\subsection*{Question}

I am designing an adder for a datapath in which every number is written in radix $r$ with signed digits from $-a$ to $a$, where $a\le r-1$. Each position adds its two operand digits and sends a transfer of $-1$, $0$ or $1$ to the next more significant position. It has to choose this transfer from its own digit sum alone, without waiting for the transfer that arrives from below. Every result digit must lie in the same set from $-a$ to $a$.

For which $r$ and $a$ does this work for all operands? Is $2a\ge r+1$ both necessary and sufficient, and why should it need $r\ge 3$? My case is radix 8 with digits from $-5$ to $5$.

\subsection*{Answer}

A valid choice of transfers exists if and only if $2a\ge r+1$. Together with $a\le r-1$ this forces $r\ge3$. Your case satisfies the condition. The proof follows the two transfers that can arrive at a position and asks what room they leave for the digit waiting there.

\subsubsection*{Premises and conventions}

The radix $r\ge2$ and the largest digit $a$ are integers with $1\le a\le r-1$. The operands have $n\ge2$ digits each, numbered from the least significant position $i=0$:
\begin{equation}
X=\sum_{i=0}^{n-1}x_i r^i,\qquad Y=\sum_{i=0}^{n-1}y_i r^i,\qquad -a\le x_i,y_i\le a .
\end{equation}
All combinations of operand digits are allowed. The digit sum at position $i$ is
\begin{equation}
p_i=x_i+y_i,\qquad -2a\le p_i\le 2a ,
\end{equation}
and every integer in this range occurs for some pair of digits.

Position $i$ sends the transfer $t_{i+1}\in\{-1,0,1\}$ upward and keeps the interim digit $w_i$. It then adds the transfer $t_i$ that arrives from below:
\begin{equation}
t_{i+1}=T_i(p_i),\qquad w_i=p_i-r\,t_{i+1},\qquad s_i=w_i+t_i. \label{eq:cell}
\end{equation}
Nothing arrives at the lowest position, so $t_0=0$. The transfer out of the highest position becomes an additional result digit, $s_n=t_n$.

The function $T_i$ is the transfer rule. It may differ from position to position, but its argument is the local digit sum alone. The rule is called valid if $-a\le s_i\le a$ holds for every position and all operands.

\subsubsection*{The value of the sum is preserved}

Insert \eqref{eq:cell} into the value of the result:
\begin{equation}
\sum_{i=0}^{n}s_i r^i
=\sum_{i=0}^{n-1}p_i r^i-\sum_{i=0}^{n-1}t_{i+1}r^{i+1}+\sum_{i=0}^{n-1}t_i r^i+t_n r^n .
\end{equation}
In the second sum on the right, rename $i+1$ as $j$, so that $j$ runs from 1 to $n$. The last two terms together are the sum of $t_j r^j$ for $j$ from 0 to $n$. The difference between the two is the term $t_0$, which is zero. Hence
\begin{equation}
\sum_{i=0}^{n}s_i r^i=\sum_{i=0}^{n-1}p_i r^i=X+Y . \label{eq:value}
\end{equation}
This holds for any choice of the transfers. The remaining question is therefore whether the result digits stay in the permitted set.

\subsubsection*{Both nonzero transfers must occur}

Suppose that a valid rule exists. Take $x_0=y_0=a$, so that $p_0=2a$. Since $t_0=0$, the lowest result digit is
\begin{equation}
s_0=2a-r\,t_1 .
\end{equation}
With $t_1=0$ it would be $2a$, which exceeds $a$. With $t_1=-1$ it would be $2a+r$, which is larger still. A valid rule must therefore choose $t_1=1$.

Reversing the signs of both digits gives $p_0=-2a$, and the same argument with reversed signs requires $t_1=-1$. Thus position 1 can receive either $1$ or $-1$. Its own digit sum $p_1$ is made from other operand digits, so each value of $p_1$ can meet each of these two transfers.

The rule $T_1$ sees $p_1$ alone and fixes one value of $w_1$ for both cases. Both $w_1+1$ and $w_1-1$ must then be permitted digits:
\begin{equation}
w_1+1\le a,\qquad w_1-1\ge -a
\qquad\Longleftrightarrow\qquad |w_1|\le a-1 . \label{eq:room}
\end{equation}
The interim digit has to leave one unit of room at each end of the digit set.

\subsubsection*{Necessity of the condition}

Apply \eqref{eq:room} to the digit sum $p_1=a$, which occurs for $x_1=a$ and $y_1=0$. The three possible transfers give the following interim digits.

\begin{itemize}
\item For $t_2=0$, $w_1=a$. This violates $w_1\le a-1$.
\item For $t_2=-1$, $w_1=a+r$. This violates the same bound.
\item For $t_2=1$, $w_1=a-r$. This is negative because $a\le r-1$, so the upper bound holds. The lower bound requires $a-r\ge-(a-1)$.
\end{itemize}

The third choice is the one that remains, and its requirement is
\begin{equation}
a-r\ge -a+1\qquad\Longleftrightarrow\qquad 2a\ge r+1 . \label{eq:condition}
\end{equation}
This proves necessity. The argument used two positions and allowed a different rule at each of them, so position-dependent rules cannot evade the condition.

The obstruction can be stated as a gap. A nonnegative digit sum $p$ can be served with transfer $0$ if $p\le a-1$. Transfer $1$ requires $p\ge r-a+1$, and transfer $-1$ would give $w=p+r\ge r>a-1$. If $2a\le r$, the integer $p=a$ lies above the first range and below the second. Condition \eqref{eq:condition} says that the two ranges touch or overlap, with no integer left between them.

The line for transfer $0$ leaves the permitted band at $p=4$, the same digit sum at which the line for transfer $1$ enters it. The plot shows the interim digit $w$ against the nonnegative digit sums for $r=8$ and $a=5$, with horizontal lines at the bounds $\pm(a-1)$. The points mark the usable choices at integer $p$: every digit sum has at least one, and $p=4$ has two.

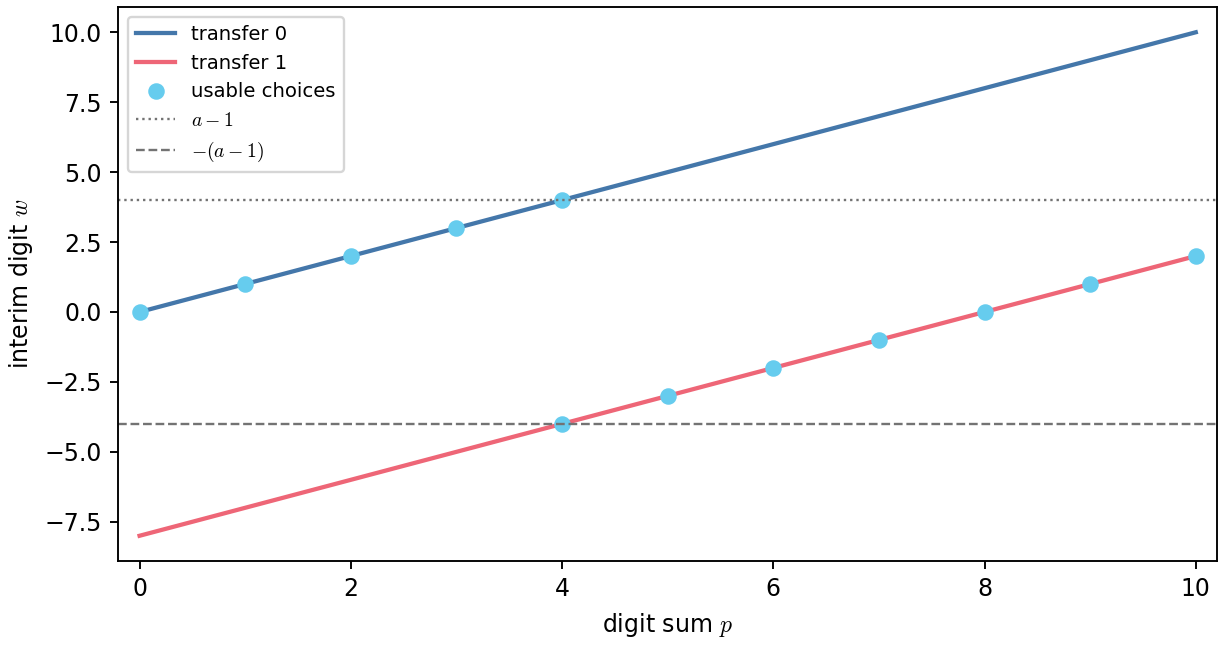

\subsubsection*{Sufficiency of the condition}

Now assume $2a\ge r+1$. Choose an integer threshold $\theta$ with
\begin{equation}
r-a+1\le\theta\le a . \label{eq:theta}
\end{equation}
Such an integer exists because the lower end does not exceed the upper end; that is the condition $2a\ge r+1$ itself. The lower end is at least 2, since $a\le r-1$, so $\theta$ is positive. Use the same rule at every position:
\begin{equation}
T(p)=
\begin{cases}
1, & p\ge\theta,\\
0, & -\theta<p<\theta,\\
-1, & p\le-\theta .
\end{cases}\label{eq:rule}
\end{equation}
For integer $p$ this is equivalent to
\begin{equation}
T(p)=\tfrac12\left[\operatorname{sgn}\!\left(p-\theta+\tfrac12\right)+\operatorname{sgn}\!\left(p+\theta-\tfrac12\right)\right], \label{eq:sign}
\end{equation}
because the two signs are both positive in the first case, opposite in the second and both negative in the third. The halves keep the arguments away from zero.

Check the interim digit $w=p-rT(p)$ in each case.

\textbf{Middle case.} Here $w=p$ and $|p|\le\theta-1$. The upper end of \eqref{eq:theta} gives $|w|\le a-1$.

\textbf{Upper case.} Here $w=p-r$ with $\theta\le p\le2a$, so
\begin{equation}
\theta-r\le w\le 2a-r .
\end{equation}
The lower end of \eqref{eq:theta} gives $\theta-r\ge-(a-1)$. The premise $a\le r-1$ gives $2a-r\le a-1$. Together they yield $|w|\le a-1$.

\textbf{Lower case.} The rule is odd, $T(-p)=-T(p)$, so $w$ changes sign with $p$. The bound from the upper case carries over.

Every incoming transfer satisfies $|t_i|\le1$. Therefore
\begin{equation}
|s_i|\le|w_i|+|t_i|\le(a-1)+1=a
\end{equation}
for $0\le i\le n-1$. The additional digit obeys $|s_n|=|t_n|\le1\le a$. All result digits are permitted, and \eqref{eq:value} shows that they represent $X+Y$. This proves sufficiency.

\subsubsection*{Which thresholds work}

The range \eqref{eq:theta} contains every usable threshold for a rule of the form \eqref{eq:rule} with $1\le\theta\le2a$. In this range of $\theta$, the digit sums $2a$ and $-2a$ produce transfers $1$ and $-1$, so \eqref{eq:room} applies.

If $\theta\ge a+1$, the digit sum $p=a$ is left with $w=a$, and an incoming $1$ makes it too large. If $\theta\le r-a$, the digit sum $p=\theta$ is reduced to $w=\theta-r\le-a$, and an incoming $-1$ makes it too negative. The number of usable thresholds is consequently
\begin{equation}
a-(r-a+1)+1=2a-r . \label{eq:number}
\end{equation}
For $2a=r+1$ there is one usable threshold, $\theta=a$. Each increase of $a$ by one, within $a\le r-1$, adds two more.

\subsubsection*{Why the radix must be at least 3}

The condition and the premise $a\le r-1$ combine to
\begin{equation}
r+1\le2a\le2r-2 .
\end{equation}
Comparing the two ends gives $r\ge3$. Conversely, for every $r\ge3$ the choice $a=r-1$ satisfies $2a=2r-2\ge r+1$, so a suitable digit set exists.

For $r=2$ the premise leaves $a=1$, and then $2a=2$ is smaller than $r+1=3$. A binary adder with digits $-1$, $0$ and $1$ therefore has no valid rule of the form \eqref{eq:cell}, in which the transfer depends on the local digit sum alone.

\subsubsection*{How far a change can travel}

With a valid rule, \eqref{eq:cell} becomes, for $1\le i\le n-1$,
\begin{equation}
s_i=p_i-r\,T(p_i)+T(p_{i-1}) . \label{eq:local}
\end{equation}
The result digit depends on the operand digits at two positions, $i$ and $i-1$. A changed operand digit at position $k$ changes $p_k$ and no other digit sum. It can therefore affect $s_k$ and $s_{k+1}$, but no further result digit. A transfer is absorbed where it arrives, because the outgoing transfer there has been chosen without it.

This fixes how the delay depends on word length. Let all positions work in parallel. Suppose that each one delivers its transfer and interim digit within a time $\tau_1$, and completes the final addition within a further time $\tau_2$. All result digits are then ready after at most
\begin{equation}
\tau=\tau_1+\tau_2 .
\end{equation}
If $\tau_1$ and $\tau_2$ are the same for all $n$, so is this bound.

Subtraction has the same property. The digit set is symmetric, so replacing every $y_i$ by $-y_i$ represents $-Y$ with permitted digits and needs no transfer. Adding this number to $X$ gives $X-Y$ under the same rule.

\subsubsection*{Numerical illustration: radix 8, digits from $-5$ to $5$}

Here $r=8$ and $a=5$, so $2a=10$ and $r+1=9$. The condition is met. By \eqref{eq:theta}, the usable thresholds run from $4$ to $5$; take $\theta=5$.

Let the operand digits, from the most significant to the least significant, be $(2,-4,1,5)$ for $X$ and $(3,-1,3,4)$ for $Y$. Their values are $X=781$ and $Y=1500$ in decimal notation. Equations \eqref{eq:cell} and \eqref{eq:rule} give

\begin{center}
\begin{tabular}{rrrrrrrr}
$i$ & $x_i$ & $y_i$ & $p_i$ & $t_{i+1}$ & $w_i$ & $t_i$ & $s_i$\\
\hline
0 & $5$ & $4$ & $9$ & $1$ & $1$ & $0$ & $1$\\
1 & $1$ & $3$ & $4$ & $0$ & $4$ & $1$ & $5$\\
2 & $-4$ & $-1$ & $-5$ & $-1$ & $3$ & $0$ & $3$\\
3 & $2$ & $3$ & $5$ & $1$ & $-3$ & $-1$ & $-4$
\end{tabular}
\end{center}

The additional digit is $s_4=t_4=1$. At position 1 the incoming transfer raises the interim digit to $5$, the largest permitted digit, and no new transfer is needed. The result digits, again from the most significant, are
\begin{equation}
(1,\;-4,\;3,\;5,\;1),
\end{equation}
and their value is $2281$, equal to $X+Y$.

Now reverse the signs of both digits at position 0. The digit sum there becomes $-9$ and the transfer to position 1 becomes $-1$. The two lowest result digits change to $s_1=3$ and $s_0=-1$, while $s_2$, $s_3$ and $s_4$ keep their values. The new result has the value $2263$, the sum of the altered operands, and the change has stopped one position above its origin.